# Self-limited retained dose under surface recession

**The result.** A flat solid takes up dopants at a constant implanted flux $F$ while its surface recedes into the solid at a constant speed $v>0$. Each dopant comes to rest at a random depth below the surface of that moment, with a fixed distribution of finite mean $R$. The retained dose then tends to

$$D_\infty=\frac{FR}{v}. \tag{1}$$

If the recession comes from sputtering alone, with $Y$ host atoms removed per ion from a host of atomic density $N$, and if each ion implants one dopant, then

$$D_\infty=\frac{NR}{Y}. \tag{2}$$

**Premises.** The comments below use these, and name any change to them.

- **P1.** The target is laterally uniform. The depth $x\ge 0$ is measured along the inward normal from the instantaneous surface.
- **P2.** A dopant implanted at any time comes to rest between $x$ and $x+dx$ with probability $p(x)\,dx$, where $\int_0^\infty p\,dx=1$ and $R=\int_0^\infty x\,p\,dx<\infty$.
- **P3.** A dopant at rest keeps its place in the host until the surface reaches it, and it leaves at that moment. Diffusion, recoil mixing and preferential loss are thereby excluded.
- **P4.** The target is much thicker than every depth that matters, so it is treated as a half-space.
- **P5.** At $t=0$ the target holds no dopant, and $F$ and $v$ are constant from then on.

The retained dose $D(t)$ is the number of dopants in the solid per unit area.

---

## Comment 1, on "implanted flux"

$F$ counts the dopants that come to rest in the solid, per unit area and time. It differs from the ion flux $\Phi$ in two ways. An ion may carry $\nu$ dopant atoms, and a fraction $1-\eta$ of these may be reflected. Hence

$$F=\nu\eta\,\Phi. \tag{3}$$

Reflected atoms never enter the dose, so they belong neither to $F$ nor to $p$. This is why $p$ is normalised to one on $x>0$. The phrase "each ion implants one dopant" means $\nu\eta=1$. An ion that carries one dopant atom satisfies it if no dopant is reflected.

## Comment 2, on "mean"

$R$ is the mean of the depths at which implanted dopants come to rest. It need not equal the peak depth of a fitted curve. Take a Gaussian with centre $R_p>0$ and standard deviation $\sigma$, and count the part at $x<0$ as reflected. With $u=R_p/(\sqrt2\,\sigma)$, the part at $x>0$ has weight

$$\eta=\tfrac12\,(1+\operatorname{erf}u).$$

To find its mean, write $x=R_p+(x-R_p)$. The first term contributes $R_p$. The second has an elementary integral,

$$\int_0^\infty (x-R_p)\,\frac{e^{-(x-R_p)^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,dx=\frac{\sigma}{\sqrt{2\pi}}\,e^{-u^2}.$$

Division by $\eta$ gives

$$R=R_p+\sigma\sqrt{\frac2\pi}\;\frac{e^{-u^2}}{1+\operatorname{erf}u}. \tag{4}$$

The added term is positive, so $R>R_p$. Putting $R_p$ in place of $R$ in (1) would make the dose too small.

## Comment 3, on "the retained dose": follow one dopant

A dopant that stops at depth $x$ is reached by the surface after a time $x/v$. It is therefore still present at age $s$ if $x>vs$. The probability of this is the tail function

$$S(z)=\int_z^\infty p(x)\,dx,\qquad z=vs. \tag{5}$$

At time $t$, the dopants with ages between $s$ and $s+ds$ were supplied in the amount $F\,ds$ per unit area, and the fraction $S(vs)$ of them remains. Summing over all ages from $0$ to $t$ and putting $z=vs$ gives

$$D(t)=F\int_0^t S(vs)\,ds=\frac Fv\int_0^{vt}S(z)\,dz. \tag{6}$$

The upper limit $Z=vt$ is the thickness removed so far.

## Comment 4, on "tends to": where the mean comes from

Insert (5) into (6) and exchange the order of integration. The integrand is nonnegative, so Tonelli's theorem permits this. For a given $x$, the variable $z$ runs from $0$ to the smaller of $x$ and $Z$:

$$\int_0^Z S(z)\,dz=\int_0^\infty p(x)\,\min(x,Z)\,dx. \tag{7}$$

As $Z$ grows, $\min(x,Z)$ rises to $x$. By monotone convergence the right side rises to $\int_0^\infty x\,p\,dx=R$. Equation (6) then gives $D(t)\to FR/v$, which proves (1).

The argument uses no property of $p$ beyond P2. If the mean were infinite, the same step would give a dose that grows without bound. A finite mean is thus a condition for saturation.

Equation (7) also bounds the dose at every time. Since $\min(x,Z)$ exceeds neither $x$ nor $Z$,

$$D(t)\le Ft\qquad\text{and}\qquad D(t)\le \frac{FR}{v}. \tag{8}$$

The two bounds meet at $t=R/v$, the mean residence time of a dopant. Equation (1) therefore reads: dose equals supply rate times mean residence time.

## Comment 5, on "recedes": the same result from a balance equation

Let $n(x,t)$ be the dopant concentration at depth $x$ below the moving surface. A point fixed in the host has the coordinate $X=x+vt$. There the concentration changes through new arrivals, at the rate $Fp(x)$. At fixed $x$, the observed point also moves deeper into the host at speed $v$. Both effects together give

$$\frac{\partial n}{\partial t}=v\,\frac{\partial n}{\partial x}+F\,p(x),\qquad n(x,0)=0. \tag{9}$$

The sign of the first term on the right is positive because recession carries deeper material towards $x=0$. The solution is

$$n(x,t)=\frac Fv\,\bigl[S(x)-S(x+vt)\bigr]. \tag{10}$$

To check it, use $S'=-p$. The left side of (9) becomes $F\,p(x+vt)$. The right side becomes $F[-p(x)+p(x+vt)]+F\,p(x)$, which is the same. At $t=0$ the bracket in (10) vanishes.

Integrating (10) over $x$ gives $(F/v)\int_0^{vt}S\,dz$, in agreement with (6). The dose rate follows from (6):

$$\frac{dD}{dt}=F\,S(vt)=F-v\,n(0,t). \tag{11}$$

Dopants leave at the rate $v\,n(0,t)$. In the steady state this equals $F$, so the surface concentration is

$$n(0,\infty)=\frac Fv. \tag{12}$$

The flux balance at the surface thus fixes a concentration. To obtain a dose one more length is needed, and the first moment of (9) supplies it. Set the time derivative to zero, multiply by $x$ and integrate:

$$0=v\int_0^\infty x\,\frac{dn}{dx}\,dx+FR=-vD_\infty+FR.$$

The boundary term $x\,n$ vanishes at infinity, because $n=(F/v)S$ and $x\,S(x)\le\int_x^\infty y\,p(y)\,dy\to0$ for a finite mean. The length that converts surface concentration into dose is therefore $R$, whatever the shape of $p$.

## Comment 6, on "random depth": the retained profile need not have the shape of the implanted one

The steady profile is $n(x,\infty)=(F/v)\,S(x)$. It never rises with depth, even if $p$ has a buried peak. Its mean depth is

$$\bar x=\frac1R\int_0^\infty x\,S(x)\,dx=\frac{\langle x^2\rangle}{2R}=\frac{R^2+\sigma_p^2}{2R}, \tag{13}$$

where $\langle x^2\rangle$ and $\sigma_p^2$ are the second moment and the variance of $p$, taken as finite. The middle step exchanges the order of integration as in (7), with $\int_0^y x\,dx=y^2/2$.

Two distributions with the same $R$ but different variances thus give the same saturated dose and different retained mean depths. A dose measurement at saturation determines $R$ if $F/v$ is known, but it does not determine $\sigma_p$.

## Comment 7, on "tends to": how much must be removed

Equations (6) and (7) give the missing fraction of the dose after removal of a thickness $Z$:

$$1-\frac{D}{D_\infty}=\frac1R\int_Z^\infty (x-Z)\,p(x)\,dx. \tag{14}$$

A bound that needs only the second moment follows from $(x-2Z)^2\ge0$. Rearranged, this inequality says $x-Z\le x^2/(4Z)$. Hence

$$1-\frac{D}{D_\infty}\le\frac{\langle x^2\rangle}{4ZR}. \tag{15}$$

For a definite time course a shape is needed. Take the model distribution

$$p(x)=\frac{4x}{R^2}\,e^{-2x/R},\qquad S(x)=\Bigl(1+\frac{2x}{R}\Bigr)e^{-2x/R}, \tag{16}$$

which vanishes at the surface and has mean $R$. Integration of $S$ from $0$ to $vt$ gives

$$D(t)=\frac{FR}{v}\left[1-\Bigl(1+\frac{vt}{R}\Bigr)e^{-2vt/R}\right]. \tag{17}$$

For small $t$ the bracket is $vt/R$ to first order, so $D\simeq Ft$. For large $t$ the bracket tends to one.

## Comment 8, on "holds no dopant": the start is forgotten

Suppose P5 is relaxed and the target begins with a concentration $n_0(x)$ of finite total dose. By P3, the part of it that survives at time $t$ lay deeper than $vt$ at the start. It adds

$$\int_{vt}^\infty n_0(x)\,dx$$

to the dose, and this tends to zero. The limit (1) is unchanged. A target that starts with more than $D_\infty$ therefore ends with less dopant than it had.

## Comment 9, on "sputtering alone": from speed to yield

In a time $dt$ the ions remove $Y\Phi\,dt$ host atoms per unit area. With dopants adding no volume, a layer of thickness $v\,dt$ contains $Nv\,dt$ host atoms. Equating the two gives

$$v=\frac{Y\Phi}{N}. \tag{18}$$

With (1) and (3),

$$D_\infty=\nu\eta\,\frac{NR}{Y}. \tag{19}$$

This becomes (2) for $\nu\eta=1$. The flux $\Phi$ cancels because supply and removal are both proportional to it. At fixed $R$, $Y$ and $\eta$, a larger ion flux brings saturation sooner and leaves the saturated dose as it was.

The cancellation fails if part of the recession does not scale with the ion flux. Let neutral etchants add a constant speed $v_c$. Then $v=Y\Phi/N+v_c$, and

$$D_\infty=\frac{\nu\eta\,NR}{Y+Nv_c/\Phi}. \tag{20}$$

For $v_c>0$ this is smaller than (19), and it rises with $\Phi$. Equation (2) therefore needs the words "sputtering alone", while (1) holds for either origin of $v$.

## Comment 10, on "atomic density": what if dopants swell the host?

From (12), (3) and (18), the steady surface holds $\nu\eta/Y$ dopants per host atom. For $\nu\eta/Y$ near one this is no dilute alloy, and the assumption that dopants add no volume becomes doubtful. It can be dropped by a change of coordinate.

Label each dopant by $m$, the number of host atoms per unit area that lie above it. Let dopants arrive with a fixed distribution in $m$, of finite mean $M$, and let the order of host atoms and dopants in depth be preserved. Swelling changes distances but not $m$. Sputtering lowers $m$ at the rate $Y\Phi$. Comments 3 and 4 apply word for word with $x\to m$, $R\to M$ and $v\to Y\Phi$:

$$D_\infty=\frac{FM}{Y\Phi}=\nu\eta\,\frac MY. \tag{21}$$

If one defines $R=M/N$, with $N$ the density of the undoped host, (19) returns. In this reading $R$ and $v$ are thicknesses of undoped host, and the premise to be met is that the distribution in $m$ and the yield $Y$ stay fixed as the composition changes.

## Comment 11, on "each ion": molecular ions and mixtures

Let a molecular ion BF$_2^+$ strike the surface with kinetic energy $E$ and break up there. Its atoms arrive with a common velocity, so the energy divides in proportion to mass. With the internal energy and the binding energy left out of the account, the boron atom receives

$$E_{\rm B}=E\,\frac{m_{\rm B}}{m_{\rm B}+2m_{\rm F}}. \tag{22}$$

In (19), $R$ is the mean depth of boron that starts with $E_{\rm B}$, not with $E$. The yield $Y$, by contrast, counts all host atoms removed by the whole ion, including those removed by its fluorine atoms. Here $\nu=1$.

If several ion species $i$ arrive together, the implanted fluxes add, and $R$ is their flux-weighted mean depth. With yields that add as well,

$$D_\infty=N\,\frac{\sum_i\nu_i\eta_i\Phi_iR_i}{\sum_iY_i\Phi_i}. \tag{23}$$

This is a ratio of sums, and it differs in general from the average of the single-species doses.

## Comment 12, on "constant": pulsed operation

Equation (6) depends on time through the removed thickness $Z$. If $F$ and $v$ vary together with a fixed ratio, $dZ=v\,dt$ leads to the same function of $Z$. Pulses that both implant and sputter are covered in this way.

A harder case has all the removal between the pulses. Let each short pulse implant a dose $d$, and let a thickness $a$ be removed before the next one. At the end of $k$ full periods, the pulses lie $a,2a,\dots,ka$ of removal in the past, so

$$D_k=d\sum_{j=1}^kS(ja).$$

The continuous formula with the averaged rates gives $C_k=(d/a)\int_0^{ka}S\,dz$. Because $S$ never increases,

$$\int_{ja}^{(j+1)a}S\,dz\;\le\;a\,S(ja)\;\le\;\int_{(j-1)a}^{ja}S\,dz.$$

Sum over $j$ from $1$ to $k$. The right side yields $D_k\le C_k$. The left side yields the integral from $a$ to $(k+1)a$, which is at least $\int_0^{ka}S\,dz-a$, since $S\le1$. Therefore

$$C_k-d\;\le\;D_k\;\le\;C_k. \tag{24}$$

At the end of each period, averaging costs at most the dose of one pulse.

---

## Numerical illustration: BF$_3$ plasma doping of a germanium-like target

**Ion energy.** The model plasma, fed with BF$_3$, delivers BF$_2^+$ as its one ion species. The ions start at rest and cross a sheath voltage of 1000 V without collisions. With masses of 11.009 amu for boron and 18.998 amu for fluorine, (22) gives the boron atom 225 eV.

**Assumed model parameters.** The target is a model of the germanium kind, so the doses below belong to the model.

| Quantity | Assumed value |
|---|---|
| host density $N$ | 4.4 × 10²² cm$^{-3}$ |
| mean boron depth $R=M/N$ | 2 nm |
| host atoms removed per ion, $Y$ | 1.5 |
| implanted fraction of boron, $\eta$ | 0.8 |
| time-averaged ion flux $\Phi$ | 10¹⁴ cm$^{-2}$ s$^{-1}$ |

The depth distribution is assumed to have the shape (16), and recession is assumed to come from sputtering alone.

**Saturated dose.** The implanted flux is $F=\eta\Phi=$ 8.00 × 10¹³ cm$^{-2}$ s$^{-1}$. The recession speed from (18) is 0.0341 nm/s. Equation (1) then gives

$D_\infty=FR/v=$ 4.69 × 10¹⁵ cm$^{-2}$,

and (19) gives the same value without the flux. The steady surface holds 0.533 boron atoms per host atom, which is why $R$ and $v$ are read here as thicknesses of undoped host, as in Comment 10.

**Time to approach it.** The mean residence time $R/v$ is 58.7 s. To reach a fraction 0.95 of $D_\infty$, the bracket in (17) must equal that fraction. The root is $vt/R=$ 2.06, so $t=$ 121 s.

**Consequence for dose control.** By that time the plasma has implanted 9.65 × 10¹⁵ cm$^{-2}$ of boron, while the target retains 4.46 × 10¹⁵ cm$^{-2}$. More than half of the implanted boron has left with the removed host. An integrated ion current, even when corrected for reflection, would thus overstate the retained dose by a factor of 2.16. If the plasma is pulsed, each pulse implants and sputters in a fixed ratio, so by Comment 12 the retained dose at the end of a period is the one given by the averaged rates.

The plot below compares the implanted dose $Ft$ with the retained dose (17) for $N=$ 4.4 × 10²² cm$^{-3}$, $R=$ 2 nm, $Y=$ 1.5, $\eta=$ 0.8 and $\Phi=$ 10¹⁴ cm$^{-2}$ s$^{-1}$. The two start together, but the retained dose levels off towards $D_\infty$ while the implanted dose keeps rising. The widening gap between them is the boron that has left with the removed host.

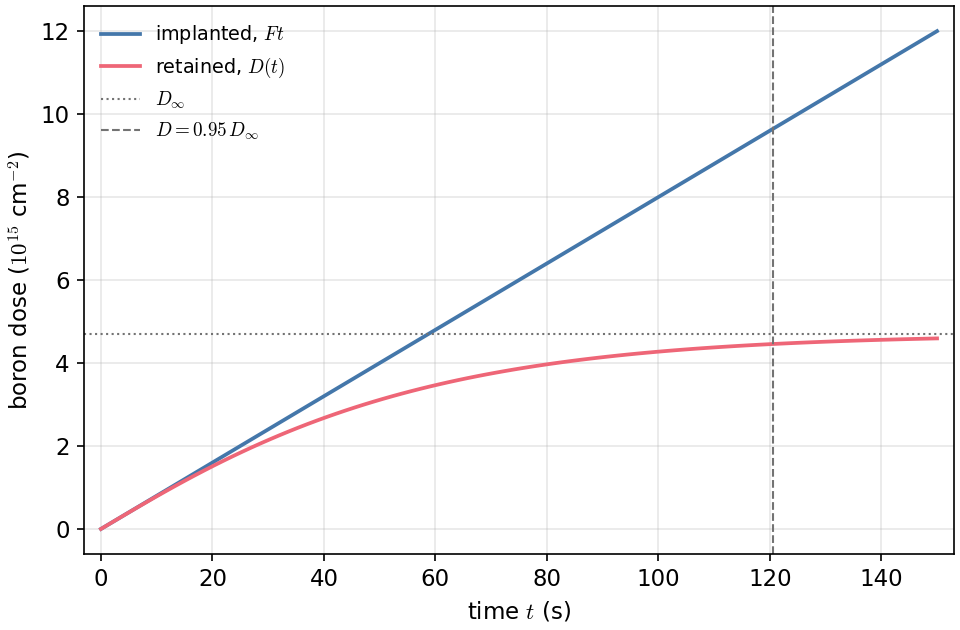

